# Cumulative exposure while a hole narrows

## Statement

A cylindrical hole has fixed depth $L$ and initial diameter $d_0$. Each deposition cycle adds a thickness $g$ to its wall, so that after $j$ cycles the diameter is

$$d_j=d_0-2gj .$$

The exposure, or dose, of a cycle is the time integral of the reactant pressure at the mouth. In every cycle it is raised just enough to saturate the wall down to the depth $L$. Under the premises below, and with the growth treated as continuous in the cycle number, the total exposure after $M$ cycles is

$$\boxed{E_M=\frac{3}{2}\,\frac{K L^2 M}{d_0\,(d_0-2gM)}},\qquad K=s\sqrt{2\pi m k_BT},\qquad 0\le 2gM<d_0 .$$

Here $s$ is the number of reactant molecules taken up per unit wall area in one cycle, $m$ is the mass of a molecule and $T$ is the temperature.

If the diameter is instead updated in steps, once after each cycle, the total is a sum $S_M$ that obeys, for whole $M\ge 1$,

$$S_M<E_M\le\left(1+\frac{2g}{d_M}\right)S_M .$$

The continuous total $E_M$ diverges as the hole closes. The stepwise total $S_M$ stays finite.

## Premises

1. **Transport.** Molecules are points that collide with the wall and not with each other, and they leave the wall diffusely. The hole is deep, $L\gg d_0$, and the resistance of its mouth is left out. Knudsen's diffusivity for a long cylinder of diameter $d$ then applies:
$$D=\frac{d\,\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$
2. **Reaction.** Uptake is irreversible and stops at $s$ molecules per unit area. It is fast enough for a sharp front: the wall is saturated above a depth $z$ and bare below it, and the gas density is zero at the front.
3. **Quasi-steady flow.** The gas stored in the hole is neglected against the molecules taken up by the wall, and the density profile follows the mouth pressure without delay.
4. **Geometry.** Uptake on the bottom of the hole is left out. The depth $L$ stays fixed, and $s$ and $g$ do not depend on the curvature of the wall. Within a cycle, the diameter keeps the value it had at the start.
5. **Counting.** The exposure refers to one reactant. The other half of the cycle restores all sites.

## Proof

### Step 1: dose of a single cycle

Let the diameter be $d$ and the mouth pressure $p(t)$. The ideal-gas law gives the density $n_0=p/k_BT$ at the mouth. Above the front the wall is saturated and takes up nothing, so the flux is the same at every depth there. The density therefore falls linearly from $n_0$ to zero over the length $z$, and the flux is

$$J=\frac{D n_0}{z}.$$

All molecules that reach the front are used to advance it. With the cross-section $\pi d^2/4$ and the wall area $\pi d\,dz$ of a new ring,

$$\frac{\pi d^2}{4}\,\frac{D n_0}{z}\,dt=\pi d\,s\,dz .$$

Inserting $D=d\bar v/3$ and $n_0=p/k_BT$ and separating the variables gives

$$z\,dz=\frac{d^2\bar v}{12\,s\,k_BT}\,p\,dt .$$

The front runs from $z=0$ to $z=L$ while the exposure $\varepsilon=\int p\,dt$ accumulates. Integration yields

$$\frac{L^2}{2}=\frac{d^2\bar v}{12\,s\,k_BT}\,\varepsilon
\quad\Longrightarrow\quad
\varepsilon=\frac{6\,s\,k_BT}{\bar v}\,\frac{L^2}{d^2}.$$

From the definition of $\bar v$,

$$\frac{k_BT}{\bar v}=\sqrt{\frac{\pi m k_BT}{8}}=\frac14\sqrt{2\pi m k_BT},$$

and hence

$$\varepsilon(d)=\frac32\,K\,\frac{L^2}{d^2}. \tag{1}$$

The constant $K$ has a direct meaning. The impingement rate on an open surface is $p/\sqrt{2\pi m k_BT}$, so $K$ is the exposure during which $s$ molecules strike each unit of its area.

### Step 2: sum over the cycles

Cycle number $j+1$ starts with the diameter $d_j$. By (1), the stepwise total is

$$S_M=\frac32KL^2\sum_{j=0}^{M-1}\frac{1}{(d_0-2gj)^2}. \tag{2}$$

### Step 3: continuous growth

Let the cycle number become a continuous variable $u$, with diameter $d_0-2gu$ and exposure $\varepsilon(d_0-2gu)\,du$ in the interval $du$. Then

$$E_M=\frac32KL^2\int_0^M\frac{du}{(d_0-2gu)^2}
=\frac32KL^2\,\frac{1}{2g}\left[\frac{1}{d_0-2gM}-\frac1{d_0}\right].$$

The bracket equals $2gM/[d_0(d_0-2gM)]$. The factor $2g$ cancels, which gives the boxed result.

### Step 4: relation between the two totals

Since $d_j-d_{j+1}=2g$,

$$\frac{1}{d_jd_{j+1}}=\frac1{2g}\left(\frac1{d_{j+1}}-\frac1{d_j}\right).$$

Summed over $j=0,\dots,M-1$, the right-hand side telescopes:

$$\sum_{j=0}^{M-1}\frac1{d_jd_{j+1}}=\frac{1}{2g}\left(\frac1{d_M}-\frac1{d_0}\right)=\frac{M}{d_0d_M}. \tag{3}$$

Thus $E_M$ is also the total of discrete doses $\tfrac32KL^2/(d_jd_{j+1})$. Each of them can be compared with the corresponding term of (2), because

$$\frac1{d_j^2}<\frac{1}{d_jd_{j+1}}=\frac{1}{d_j^2}\left(1+\frac{2g}{d_{j+1}}\right)\le\frac1{d_j^2}\left(1+\frac{2g}{d_M}\right).$$

The last step uses $d_{j+1}\ge d_M$. Multiplication by $\tfrac32KL^2$ and summation give the stated bounds. If $g\to0$ at fixed total thickness $gM<d_0/2$, the factor $1+2g/d_M$ tends to 1, and the two totals agree in ratio.

### Step 5: approach to closure

The hole closes at $M_c=d_0/(2g)$. As $M\to M_c$ in the continuous description, $d_M\to0$ and $M/d_0\to1/(2g)$, so

$$d_M E_M\longrightarrow\frac{3KL^2}{4g}.$$

The total $E_M$ therefore diverges as $1/d_M$.

For the stepwise description let $M_c$ be a whole number. Then $d_j=2g(M_c-j)$, and with $n=M_c-j$ equation (2) becomes

$$S_{M_c}=\frac{3KL^2}{8g^2}\sum_{n=1}^{M_c}\frac1{n^2}<\frac{\pi^2KL^2}{16g^2},$$

because the infinite series has the sum $\pi^2/6$. The last cycle starts from the diameter $2g$, not from zero, and this keeps the sum finite. The divergence thus comes from treating the growth as continuous. $\blacksquare$

## Consequence

Dividing the boxed result by $M$ gives the mean dose per cycle,

$$\frac{E_M}{M}=\varepsilon(d_0)\,\frac{d_0}{d_M}=\sqrt{\varepsilon(d_0)\,\varepsilon(d_M)} .$$

It is the geometric mean of the doses belonging to the initial and the final diameter. Narrowing multiplies the total by $d_0/d_M$ relative to $M$ cycles in a hole that keeps its initial diameter.

## Numerical illustration: SiO₂ in a memory hole

A model memory hole 90 nm wide is filled with SiO₂ at 0.12 nm per cycle. The assumed depth is 5000 nm, which makes the initial ratio $L/d_0$ equal to 55.6. The silicon precursor is a model molecule of assumed mass 200 amu with an assumed uptake of 2.5 molecules per nm² and cycle, at an assumed temperature of 600 K.

These inputs give $K=$ 3.29 × 10⁻⁴ Pa s. By (1), the first cycle needs 1.52 Pa s. The totals follow from the boxed result and from (2):

| Cycles $M$ | $d_M$ (nm) | $E_M$ (Pa s) | $S_M$ (Pa s) | Excess of $E_M$ over $S_M$ (%) |
|---|---|---|---|---|
| 125 | 60 | 285.3 | 284.4 | 0.33 |
| 250 | 30 | 1141 | 1135 | 0.53 |
| 350 | 6 | 7989 | 7821 | 2.2 |

After 250 cycles, narrowing has multiplied the total by $d_0/d_M=$ 3. In the model the hole closes at $M_c=$ 375 cycles, where the stepwise total is 3.51 × 10⁵ Pa s while the continuous total diverges.

The number of cycles $M$ is varied in the figure, with $d_0=$ 90 nm, $g=$ 0.12 nm, $L=$ 5000 nm and $K=$ 3.29 × 10⁻⁴ Pa s held fixed. The continuous total $E_M$ starts out close to the total $M\varepsilon(d_0)$ of a hole that keeps its initial diameter, then pulls away from it and rises steeply as closure approaches.

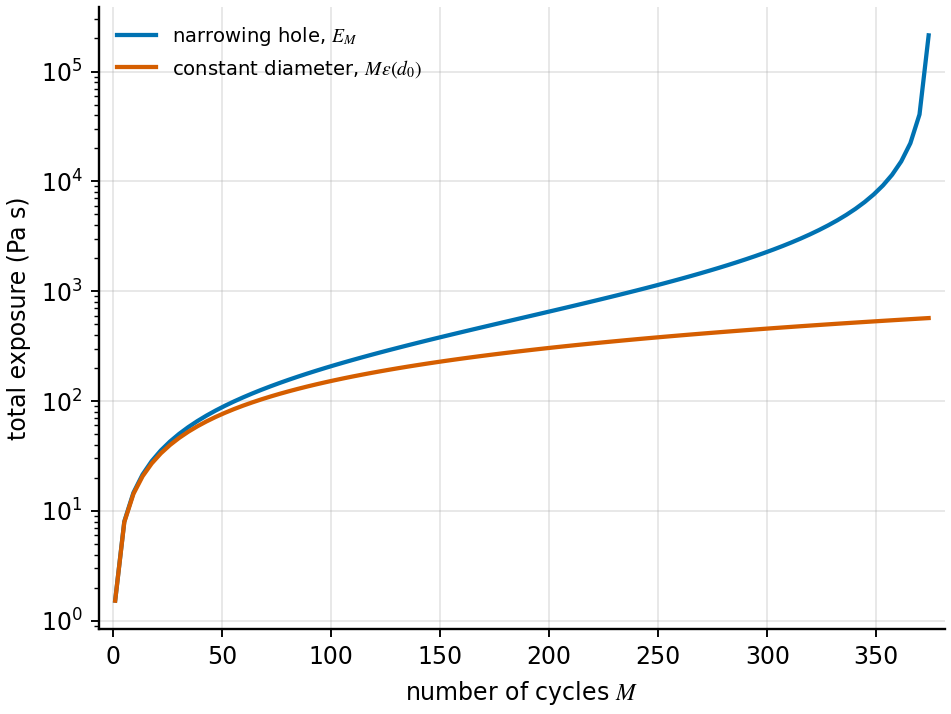

